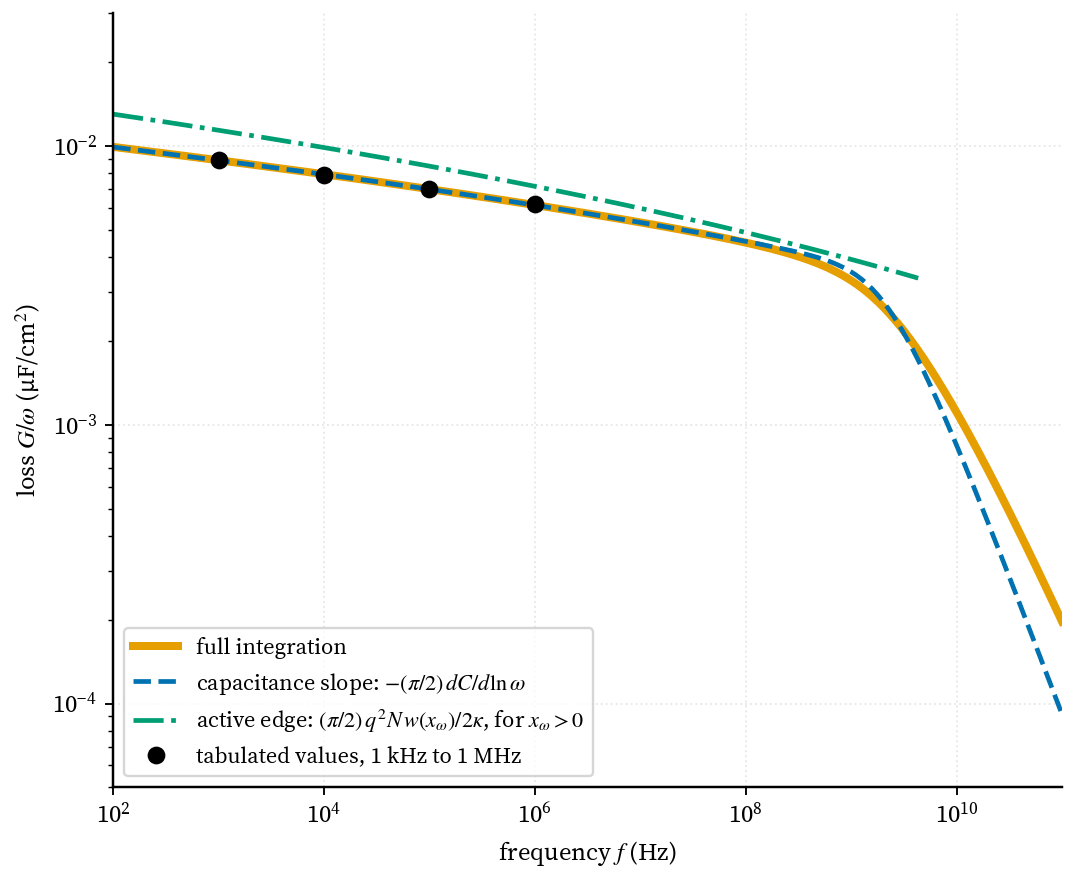

**Task.** The orange curve is the calculated energy loss of a model capacitor whose 5 nm oxide contains electron traps. Electrons reach the traps from the semiconductor by tunnelling, so a trap's capture time grows exponentially with its depth. The shortest time, $\tau_0$, belongs to traps right at the semiconductor. It is written nowhere on the figure. Find it from the shape of the orange curve, then sharpen your value with the teal line.

**Line of reasoning**

1. *One capture time or many?* Traps lose most energy when their capture time $\tau$ roughly matches the rhythm of the signal, $2\pi f\tau\approx1$. Much slower signals are followed almost without lag, and much faster ones hardly move any charge. A single capture time would therefore give one hump, falling away on both sides. Follow the orange curve to the left instead: it keeps rising gently, decade after decade. At each of these frequencies some traps are in rhythm, so the capture times must be widely spread.

2. *Where does the supply end?* Raising the frequency picks out faster traps, which lie closer to the semiconductor. At the semiconductor itself there are no faster ones left. From there on every trap lags, and the loss drops steeply. The bend in the orange curve marks this point.

3. *Turn the bend into a time.* Lay one ruler along the gentle part and another along the steep part between $10^{10}$ and $10^{11}$ Hz. They meet near $2\times10^{9}$ Hz, so
$$\tau_0\approx\frac{1}{2\pi\times 2\times10^{9}\ \text{Hz}}\approx 8\times10^{-11}\ \text{s}.$$
Because the bend is rounded, this fixes the order of magnitude rather than the second digit.

4. *Sharpen it.* The teal line is an estimate that uses the depth down to which traps still follow the signal. That depth is proportional to $1-\ln(2\pi f\tau_0)$, and the line stops where it reaches zero. There $2\pi f\tau_0=e$, with $e\approx2.718$. Read the frequency $f_{\text{end}}$ at the line's right-hand tip and insert it:
$$\tau_0=\frac{e}{2\pi f_{\text{end}}}.$$

**Answer.** $\tau_0\approx1\times10^{-10}$ s. The tip is a sharper mark than the bend, but not independent evidence, since the same $\tau_0$ went into both curves.

**One step further.** What does the left edge say about the *longest* capture time? The loss has not turned down even at 100 Hz, so some traps must be slower than about $1/(2\pi\times100\ \text{Hz})\approx2$ ms. The curve thus gives a value for the fastest traps, but only a lower limit for the slowest.